# Sample size needed to resolve 1/E curvature

I want to know how many breakdown times I need at each of three equally spaced fields before the curvature predicted by the 1/E model stands clear of the statistical scatter. The E model, which has no such curvature, is the alternative.

## Premises and conventions

I take nominally identical dielectric samples, all at one temperature, and stress them at constant fields

$$E_-=E_0-d,\qquad E_0,\qquad E_+=E_0+d,\qquad 0<d<E_0 .$$

Fields are magnitudes, and $\ln$ is the natural logarithm. My premises are:

1. At each field, $N$ samples run until every one has broken down, so there is no censoring.
2. All $3N$ lifetimes are statistically independent.
3. A lifetime $T$ at field $E$ follows a Weibull law with scale $\eta(E)$ and a known shape $\beta$ that is the same at all three fields:
$$P(T>t)=\exp\!\left[-\left(\frac{t}{\eta(E)}\right)^{\beta}\right].$$
4. The scale follows one of two models, with parameters that do not depend on field:
$$\text{E model: }\ \ln\eta=a-bE,\qquad\qquad \text{1/E model: }\ \ln\eta=\ln\tau_0+\frac{G}{E},\quad G>0 .$$

Times inside logarithms are divided by a common time unit. For any function $f$ of field I write the second difference as

$$\Delta^2 f=f(E_0+d)-2f(E_0)+f(E_0-d).$$

Its weights $1,-2,1$ add to zero, so a field-independent constant in $f$ drops out. This removes the choice of time unit. It also makes the result independent of which quantile I call the lifetime: the time at which a fraction $p$ has failed is $t_p=\eta\,[-\ln(1-p)]^{1/\beta}$, and its logarithm differs from $\ln\eta$ by a constant.

## Step 1: the curvature signal

For the E model,

$$\Delta^2\ln\eta=-b\left[(E_0+d)-2E_0+(E_0-d)\right]=0 .$$

For the 1/E model the constant $\ln\tau_0$ cancels. I call the remaining second difference $C$:

$$C=G\left[\frac{1}{E_0+d}+\frac{1}{E_0-d}-\frac{2}{E_0}\right].$$

The first two fractions combine to $2E_0/(E_0^2-d^2)$. Hence

$$C=2G\,\frac{E_0^2-(E_0^2-d^2)}{E_0(E_0^2-d^2)}
=\frac{2Gd^2}{E_0(E_0^2-d^2)} .$$

Since $0<d<E_0$ and $G>0$, $C$ is positive. It is also dimensionless, because $G$ has the dimension of a field.

## Step 2: the scatter of one log lifetime

I define $X=(T/\eta)^\beta$. The Weibull law gives $P(X>x)=e^{-x}$, so $X$ is a unit exponential variable, and

$$\ln T=\ln\eta+\frac{1}{\beta}\ln X .$$

I need the mean and variance of $\ln X$. Its moment generating function is

$$\left\langle e^{s\ln X}\right\rangle=\int_0^\infty x^s e^{-x}\,dx=\Gamma(1+s),\qquad s>-1 .$$

This is finite in a neighbourhood of $s=0$, so the derivatives of $\ln\Gamma(1+s)$ at $s=0$ are the cumulants. The first two are

$$\langle\ln X\rangle=\psi(1)=-\gamma_{\rm E},\qquad
\operatorname{Var}(\ln X)=\psi'(1)=\sum_{k=1}^{\infty}\frac1{k^2}=\frac{\pi^2}{6},$$

where $\psi$ is the digamma function and $\gamma_{\rm E}$ is Euler's constant. Dividing $\ln X$ by $\beta$ divides its mean by $\beta$ and its variance by $\beta^2$:

$$\langle\ln T\rangle=\ln\eta-\frac{\gamma_{\rm E}}{\beta},\qquad
\operatorname{Var}(\ln T)=\frac{\pi^2}{6\beta^2}.$$

The variance does not contain $\eta$. It is therefore the same at all three fields and in both models.

## Step 3: the measured second difference

Let $Y_-$, $Y_0$ and $Y_+$ be the arithmetic means of the $N$ log lifetimes at the three fields. My estimator of the curvature is

$$D=Y_+-2Y_0+Y_- .$$

Its expectation is

$$\langle D\rangle=\Delta^2\ln\eta-\frac{\gamma_{\rm E}}{\beta}(1-2+1)=\Delta^2\ln\eta .$$

So $\langle D\rangle=0$ in the E model and $\langle D\rangle=C$ in the 1/E model. The offset $-\gamma_{\rm E}/\beta$ cancels because $\beta$ is common to the three fields.

Averaging $N$ independent log lifetimes divides the variance by $N$. The three means are independent of one another, so their variances add with squared weights:

$$\operatorname{Var}(D)=\left[1^2+(-2)^2+1^2\right]\frac{\pi^2}{6\beta^2N}
=\frac{\pi^2}{\beta^2N}.$$

The factor 6 from the weights cancels the 6 in the log-Weibull variance. The standard error is

$$s_D=\frac{\pi}{\beta\sqrt N}.$$

## Step 4: the sample size

I call the curvature resolved at $z$ standard errors, with $z>0$, when the separation of the two expectations satisfies $C\ge z s_D$. Inserting $s_D$ gives

$$C\ge\frac{\pi z}{\beta\sqrt N}
\quad\Longleftrightarrow\quad
\sqrt N\ge\frac{\pi z}{\beta C}.$$

Both sides of the last inequality are positive, so squaring preserves it:

$$\boxed{\,N\ge\left(\frac{\pi z}{\beta C}\right)^2
=\left[\frac{\pi z\,E_0(E_0^2-d^2)}{2\beta G d^2}\right]^2\,}$$

Here $N$ counts samples **per field**. The required number is the smallest positive integer that satisfies the inequality, and the whole experiment uses $3N$ samples.

For $d\to0$ at fixed $E_0$, the bound approaches $[\pi zE_0^3/(2\beta G)]^2d^{-4}$. In that limit, halving the field spacing multiplies the bound by 16.

## Step 5: what the criterion guarantees for a decision

The criterion compares expectations, while one experiment yields one value of $D$. I therefore add a decision rule: choose the 1/E model if $D>C/2$, and the E model otherwise.

A wrong choice requires $D$ to deviate from its expectation by at least $C/2$ in one specified direction. Cantelli's inequality, which holds for any distribution with finite variance, bounds the probability of this under either model:

$$P(\text{wrong choice})\le\frac{s_D^2}{s_D^2+C^2/4}\le\frac{4}{4+z^2}.$$

The second inequality uses $C\ge zs_D$. No normal approximation enters.

## Numerical illustration: a long package test

I consider packaged capacitors with a model gate oxide, stressed around $E_0=$ 7 MV/cm with a spacing $d=$ 2 MV/cm. I ask for $z=$ 3. The model parameters are an assumed $G=$ 100 MV/cm, an assumed Weibull shape $\beta=$ 1.2, and an assumed scale of 600 s at the highest field. The 1/E model then fixes the other two scales:

- At 5 MV/cm, $\eta$ is 4.35 × 10⁶ s and $\ln(\eta/1\,\mathrm{s})$ is 15.286.
- At 7 MV/cm, $\eta$ is 1.44 × 10⁴ s and $\ln(\eta/1\,\mathrm{s})$ is 9.572.
- At 9 MV/cm, $\eta$ is 600 s and $\ln(\eta/1\,\mathrm{s})$ is 6.397.

The curvature formula gives $C=$ 2.540, which is the second difference of these three logarithms up to rounding. The lower bound on $N$ is 9.56, so I need 10 complete lifetimes per field, or 30 in total.

The lower bound on $N$ falls steeply as the field spacing $d$ grows. The plot shows this bound before rounding up, together with its small-$d$ limit, for fixed $E_0=$ 7 MV/cm, $G=$ 100 MV/cm, $\beta=$ 1.2 and $z=$ 3. The limit lies above the full bound, by a factor that increases with $d$.

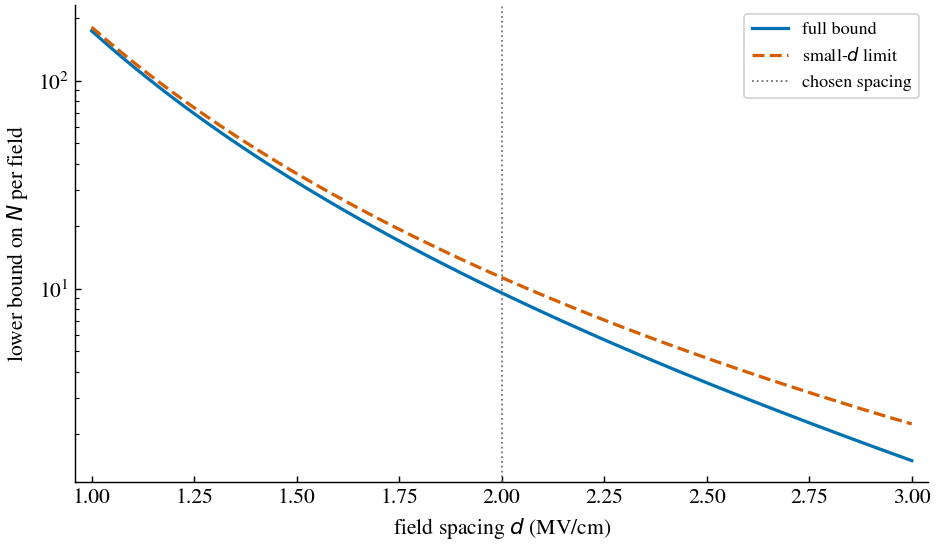

With this integer sample size the standard error is 0.828, and the expected 1/E curvature lies 3.07 standard errors from zero. The first Cantelli bound limits the probability of a wrong choice to 0.298 under either model.

The time needed at the lowest field follows from the same Weibull law. If its $N$ samples start together, the last breakdown has occurred by time $t$ with probability $[1-e^{-(t/\eta)^\beta}]^N$. Setting this to $1/2$ gives the median completion time

$$t_{\rm end}=\eta(E_-)\left[-\ln\!\left(1-2^{-1/N}\right)\right]^{1/\beta}.$$

For this model oxide it is 115 days, with 86400 s per day.